\section*{The inverse-square endpoint: limit point or limit circle}

\subsection*{Premises}

Consider
\begin{equation}\label{eq:L}
Ly=-y''+\frac{c}{x^2}\,y=Ey,\qquad 0<x<\infty,
\end{equation}
with a real constant $c$, in the Hilbert space with inner product $\langle f,g\rangle=\int_0^\infty \bar f g\,dx$. Lengths are measured in a fixed unit, so $x$ and $E$ are pure numbers. The maximal domain $D$ consists of the functions $y$ for which $y$ and $y'$ are locally absolutely continuous and both $y$ and $Ly$ are square integrable. The Wronskian is $W[f,g]=fg'-f'g$.

We use two theorems of Weyl, which hold for $-d^2/dx^2+V(x)$ with $V$ real and locally integrable in the open interval.

\begin{enumerate}
\item \emph{The alternative.} If every solution is square integrable near an endpoint for one complex $E$, the same is true for all $E$. The endpoint is then called \emph{limit circle}; otherwise it is called \emph{limit point}.
\item \emph{The extension theorem.} At a limit-point endpoint $W[\bar f,g]\to0$ for all $f,g\in D$. If both endpoints are limit point, the operator is self-adjoint on $D$. If just one is limit circle, the self-adjoint realisations are the restrictions of $D$ by one condition $W[u,y]\to0$ at that endpoint, where $u$ is a nonzero real solution for $E=0$.
\end{enumerate}

\subsection*{Step 1. Solve at zero energy}

By the alternative, the classification can be made at $E=0$.

\paragraph{Predict.} Both terms of $L$ lower a power of $x$ by two. Which powers solve $Ly=0$?

\medskip
Since $Lx^p=[c-p(p-1)]x^{p-2}$, we need $(p-\tfrac12)^2=c+\tfrac14$, that is,
\begin{equation}\label{eq:nu}
p=\tfrac12\pm\nu,\qquad \nu^2=c+\tfrac14 .
\end{equation}
For $c\ge-\tfrac14$ we take $\nu\ge0$. For $c<-\tfrac14$ we write $\nu=is$ with $s=|\nu|>0$ and form real combinations of $x^{\pm is}=e^{\pm is\ln x}$. At $\nu=0$ the powers coincide, and differentiating $x^{1/2+\nu}$ with respect to $\nu$ supplies a second solution. Real pairs normalised to $W[u_1,u_2]=1$ are
\begin{equation}\label{eq:pairs}
(u_1,u_2)=
\begin{cases}
\bigl(x^{1/2+\nu},\ -x^{1/2-\nu}/(2\nu)\bigr), & c>-\tfrac14,\\
\bigl(\sqrt x,\ \sqrt x\ln x\bigr), & c=-\tfrac14,\\
\bigl(\sqrt x\cos(s\ln x),\ s^{-1}\sqrt x\sin(s\ln x)\bigr), & c<-\tfrac14.
\end{cases}
\end{equation}
In each case the solution $x^{1/2+\nu}$ has modulus at least $\sqrt x$ for $x\ge1$, so it is not square integrable at infinity. Infinity is therefore limit point for every $c$.

\subsection*{Step 2. Test square integrability at the origin}

\paragraph{Predict.} The solution $x^{1/2-\nu}$ diverges at the origin once $c>0$. Does the classification change there, or at a larger $c$?

\medskip
For $c\le-\tfrac14$ both functions in \eqref{eq:pairs} are bounded near zero and hence square integrable there. For $c>-\tfrac14$ the function $u_1$ is bounded, and the decision rests on
\begin{equation}
\int_{x_1}^1x^{1-2\nu}\,dx=
\begin{cases}
\dfrac{1-x_1^{\,2-2\nu}}{2-2\nu}, & \nu\ne1,\\[2mm]
-\ln x_1, & \nu=1.
\end{cases}
\end{equation}
As $x_1\to0$ this stays finite for $\nu<1$ and diverges for $\nu\ge1$. By \eqref{eq:nu}, $\nu=1$ means $c=\tfrac34$, so
\begin{equation}\label{eq:class}
x=0\ \text{is}\
\begin{cases}
\text{limit point}, & c\ge\tfrac34,\\
\text{limit circle}, & c<\tfrac34.
\end{cases}
\end{equation}
For $c\ge\tfrac34$, the operator is self-adjoint on $D$ with no boundary condition.

\subsection*{Step 3. Construct the boundary conditions}

Let $c<\tfrac34$.

\paragraph{Predict.} The limits $y(0)$ and $y'(0)$ need not exist. Which two numbers can replace them?

\medskip
For $y\in D$ define $A=W[y,u_2]$ and $B=W[u_1,y]$. Because $W[u_1,u_2]=1$,
\begin{equation}\label{eq:AB}
y=Au_1+Bu_2,\qquad y'=Au_1'+Bu_2' .
\end{equation}
Differentiating the definitions and using $Lu_1=Lu_2=0$ gives $A'=u_2Ly$ and $B'=-u_1Ly$. Each is a product of two functions square integrable near zero, and so is integrable there by the Cauchy--Schwarz inequality. Thus $A$ and $B$ have finite limits $A_y$ and $B_y$ at the origin.

Now integrate by parts twice. The term at infinity vanishes because that endpoint is limit point, and \eqref{eq:AB} evaluates the term at zero:
\begin{equation}\label{eq:green}
\langle f,Lg\rangle-\langle Lf,g\rangle
=\lim_{x\to0}W[\bar f,g]=\bar A_fB_g-\bar B_fA_g .
\end{equation}
Up to a factor, each nonzero real solution at zero energy is $u=u_1\cos\theta+u_2\sin\theta$. The condition $W[u,y]\to0$ becomes
\begin{equation}\label{eq:bc}
B_y\cos\theta=A_y\sin\theta,\qquad 0\le\theta<\pi .
\end{equation}
If $f$ and $g$ both obey \eqref{eq:bc}, their pairs $(A,B)$ are multiples of the same real vector, and \eqref{eq:green} vanishes. By the extension theorem this one-parameter family contains all the self-adjoint realisations. We write $y\simeq u$ for the condition that the boundary values of $y$ are proportional to those of $u$.

\subsection*{Step 4. Find the negative eigenvalues}

Put $E=-\kappa^2$ with $\kappa>0$, and $y=\sqrt x\,w(z)$ with $z=\kappa x$. Equation \eqref{eq:L} becomes the modified Bessel equation
\begin{equation}
z^2w''+zw'-(z^2+\nu^2)w=0 .
\end{equation}
The solution $I_\nu$ grows exponentially, so square integrability at infinity leaves $y=\sqrt x\,K_\nu(\kappa x)$. For $\nu\ge1$ this behaves as $x^{1/2-\nu}$ at zero and is not square integrable: there is no negative eigenvalue for $c\ge\tfrac34$.

\paragraph{Predict.} For $-\tfrac14\le c<\tfrac34$, how many values of $\kappa$ can satisfy a given boundary condition?

\medskip
For $0<\nu<1$, and also for $\nu=is$, the small-argument expansion is
\begin{equation}\label{eq:K}
K_\nu(z)=\frac{\Gamma(\nu)}{2}\Bigl(\frac z2\Bigr)^{-\nu}\bigl[1+O(z^2)\bigr]
+\frac{\Gamma(-\nu)}{2}\Bigl(\frac z2\Bigr)^{\nu}\bigl[1+O(z^2)\bigr].
\end{equation}
The corrections contribute $O(x^{2-2\,\mathrm{Re}\,\nu})$ to $A$ and $B$, which vanishes at the origin. The two leading coefficients therefore fix the boundary values.

For $0<\nu<1$ write the condition as $y\simeq x^{1/2-\nu}+\beta x^{1/2+\nu}$ with real $\beta$. The ratio of the coefficients in \eqref{eq:K}, with $\Gamma(1\pm\nu)=\pm\nu\,\Gamma(\pm\nu)$, gives
\begin{equation}
\beta=-\frac{\Gamma(1-\nu)}{\Gamma(1+\nu)}\Bigl(\frac\kappa2\Bigr)^{2\nu}.
\end{equation}
The right side falls monotonically from $0$ to $-\infty$ as $\kappa$ grows. There is one negative eigenvalue if $\beta<0$ and none if $\beta\ge0$.

For $\nu=0$ write $y\simeq\sqrt x\ln(x/\ell)$ with $\ell>0$. Comparison with $K_0(z)=-\ln(z/2)-\gamma+O(z^2\ln z)$, where $\gamma$ is Euler's constant, gives the single value $\kappa=2e^{-\gamma}/\ell$.

For $0\le\nu<1$ one member of the family remains, the \emph{regular} condition $y\simeq x^{1/2+\nu}$. It has no negative eigenvalue, since the coefficient of $u_2$ in $\sqrt x\,K_\nu(\kappa x)$ is nonzero.

\subsection*{Step 5. Pass below $c=-\tfrac14$}

For $\nu=is$, every condition \eqref{eq:bc} can be written, with some $\ell>0$, as
\begin{equation}\label{eq:osc}
y\simeq\sqrt x\,\sin\!\bigl(s\ln(x/\ell)\bigr).
\end{equation}

\paragraph{Predict.} If $y(x)$ solves \eqref{eq:L} with energy $E$, then $y(x/\lambda)$ solves it with energy $E/\lambda^2$. Which $\lambda$ preserve \eqref{eq:osc}, and what follows for the spectrum?

\medskip
The phase must shift by a multiple of $\pi$, so $\lambda$ is an integer power of $e^{\pi/s}$, and one eigenvalue generates a geometric sequence. To find all the negative eigenvalues, write $\Gamma(1+is)=|\Gamma(1+is)|e^{i\delta}$ and use $\Gamma(is)=\Gamma(1+is)/(is)$. The two terms of \eqref{eq:K} are complex conjugates, and their sum is
\begin{equation}
K_{is}(z)=-\frac{|\Gamma(1+is)|}{s}\,\sin\!\Bigl(s\ln\frac z2-\delta\Bigr)+O(z^2).
\end{equation}
With $z=\kappa x$, this matches \eqref{eq:osc} when $s\ln(\kappa\ell/2)-\delta=-n\pi$ for an integer $n$. Hence
\begin{equation}\label{eq:tower}
E_n=-\frac{4}{\ell^2}\exp\frac{2(\delta-n\pi)}{s},\qquad
\frac{E_{n+1}}{E_n}=e^{-2\pi/|\nu|},\qquad n\in\mathbb Z .
\end{equation}
The levels accumulate at zero as $n\to+\infty$ and fall to $-\infty$ as $n\to-\infty$. For $c<-\tfrac14$ every self-adjoint realisation is thus unbounded below. The boundary condition sets the position of the sequence, and $c$ sets its ratio.

\subsection*{Step 6. Apply the result to an exciton in a plane}

Model an electron and a hole in a monolayer by isotropic parabolic bands with reduced mass $\mu$. For all separations $r>0$ let their potential energy be $-e^2/(4\pi\varepsilon_0\varepsilon r)$, in SI units, with a constant relative permittivity $\varepsilon$. Lengths now carry units, and the energy $\mathcal E=-\hbar^2\kappa^2/(2\mu)$ is measured from the continuum edge.

Write the relative wave function as $\Phi=y(r)e^{im\varphi}/\sqrt{2\pi r}$, so that its norm is that of $y$. We take $m\ge0$, since the radial equation contains $m^2$. The identity $(\partial_r^2+r^{-1}\partial_r)(y/\sqrt r)=[y''+y/(4r^2)]/\sqrt r$ turns the Schr\"odinger equation into
\begin{equation}\label{eq:radial}
-y''+\frac{m^2-\tfrac14}{r^2}\,y-\frac{2}{ar}\,y=-\kappa^2y,\qquad
a=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{\mu e^2}.
\end{equation}
Thus $c=m^2-\tfrac14$ and $\nu=m$, and no channel has $c<-\tfrac14$.

\paragraph{Predict.} Classify $m=0$ and $m=1$ by \eqref{eq:class}. Can the Coulomb term change the answer?

\medskip
At $\kappa=0$, the substitution $y=\sqrt r\,Z(t)$ with $t=\sqrt{8r/a}$ reduces \eqref{eq:radial} to Bessel's equation of order $2m$. The solutions are $\sqrt r\,J_{2m}(t)$ and $\sqrt r\,Y_{2m}(t)$. For $m=0$ they behave as $\sqrt r$ and $\sqrt r\ln r$, so the origin is limit circle. For $m=1$, $Y_2(t)\sim-4/(\pi t^2)$ gives a solution proportional to $r^{-1/2}$ near zero, so the origin is limit point. Both answers agree with \eqref{eq:class}.

For bound states set $z=2\kappa r$ and $\eta=1/(\kappa a)$, so that
\begin{equation}\label{eq:energy}
\mathcal E=-\frac{\mathcal E_*}{\eta^2},\qquad \mathcal E_*=\frac{\hbar^2}{2\mu a^2}.
\end{equation}
Substituting $y=e^{-z/2}z^{m+1/2}w(z)$ in \eqref{eq:radial} yields Kummer's equation,
\begin{equation}
zw''+(1+2m-z)w'-qw=0,\qquad q=m+\tfrac12-\eta .
\end{equation}
Decay at infinity selects Tricomi's function $w=U(q,1+2m,z)$. With $\psi=\Gamma'/\Gamma$, its behaviour at small $z$ is
\begin{equation}\label{eq:U}
U(q,3,z)\sim\frac{z^{-2}}{\Gamma(q)},\qquad
U(q,1,z)=-\frac{\ln z+\psi(q)+2\gamma}{\Gamma(q)}+O(z\ln z),
\end{equation}
except at $q=-n$ with $n=0,1,2,\dots$, where $U$ is a polynomial that is nonzero at $z=0$.

For $m=1$, square integrability forbids the $z^{-2}$ term, so $q=-n$ and $\eta=n+\tfrac32$.

For $m=0$, the remainder in \eqref{eq:U} contributes $O(r\ln^2r)$ to the Wronskians and leaves the boundary values unchanged. The regular condition $y\simeq\sqrt r$ removes the logarithm, so $\eta=n+\tfrac12$. The condition $y\simeq\sqrt r\ln(r/\ell)$ instead requires
\begin{equation}\label{eq:root}
\ln\frac{2\ell}{a\eta}+\psi\bigl(\tfrac12-\eta\bigr)+2\gamma=0 .
\end{equation}
Since $\psi$ increases on the positive axis, the left side falls monotonically from $+\infty$ to $-\infty$ on $0<\eta<\tfrac12$. Each finite $\ell>0$ therefore gives one level below the lowest regular level. Such a state has $|\partial_r\Phi|^2r\propto1/r$ near zero, so the added premise that $\int|\nabla\Phi|^2d^2r$ is finite selects the regular condition.

\subsection*{Numerical illustration}

For a model of an exciton in monolayer MoS$_2$, assume $\mu=0.25\,m_e$, with $m_e$ the electron mass, and $\varepsilon=10$. For the logarithmic condition assume $\ell=10$ nm. The results belong to this model, whose scales are $a=2.12$ nm and $\mathcal E_*=34.0$ meV.

\paragraph{Predict.} Which of the lowest $m=0$ and $m=1$ levels depends on the choice of boundary condition, and in which direction does it move from its regular value?

\medskip
Equations \eqref{eq:energy} and \eqref{eq:root} give the lowest level in each case:
\begin{center}
\begin{tabular}{cclcc}
$m$ & $c$ & condition at the origin & $\eta$ & binding energy $-\mathcal E$ (meV)\\
\hline
$1$ & $3/4$ & none (limit point) & $3/2$ & 15.1\\
$0$ & $-1/4$ & $y\simeq\sqrt r$ & $1/2$ & 136\\
$0$ & $-1/4$ & $y\simeq\sqrt r\ln(r/\ell)$ & 0.275 & 451
\end{tabular}
\end{center}
The $m=1$ level is fixed by the differential equation and square integrability. The two $m=0$ levels solve the same differential equation and are both normalisable, yet the logarithmic condition places the level 315 meV below the regular one.

The plot below shows the three binding energies of the table as $\ell$ varies, with $\mu=0.25\,m_e$ and $\varepsilon=10$ held fixed. The $m=1$ level and the regular $m=0$ level do not involve $\ell$ and stay bound by 15.1 and 136 meV. The level with the logarithmic condition is bound more deeply than both for every finite $\ell$, and it approaches the regular $m=0$ level only slowly as $\ell$ grows, because $\ell$ enters \eqref{eq:root} through a logarithm.

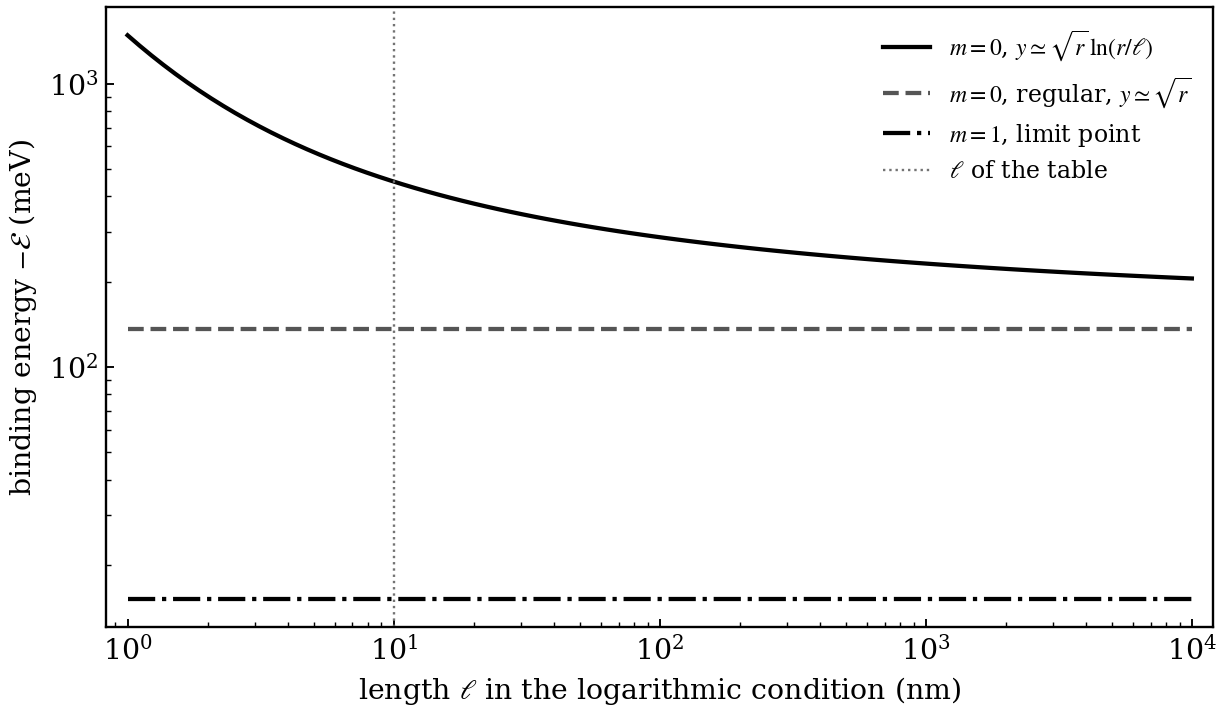

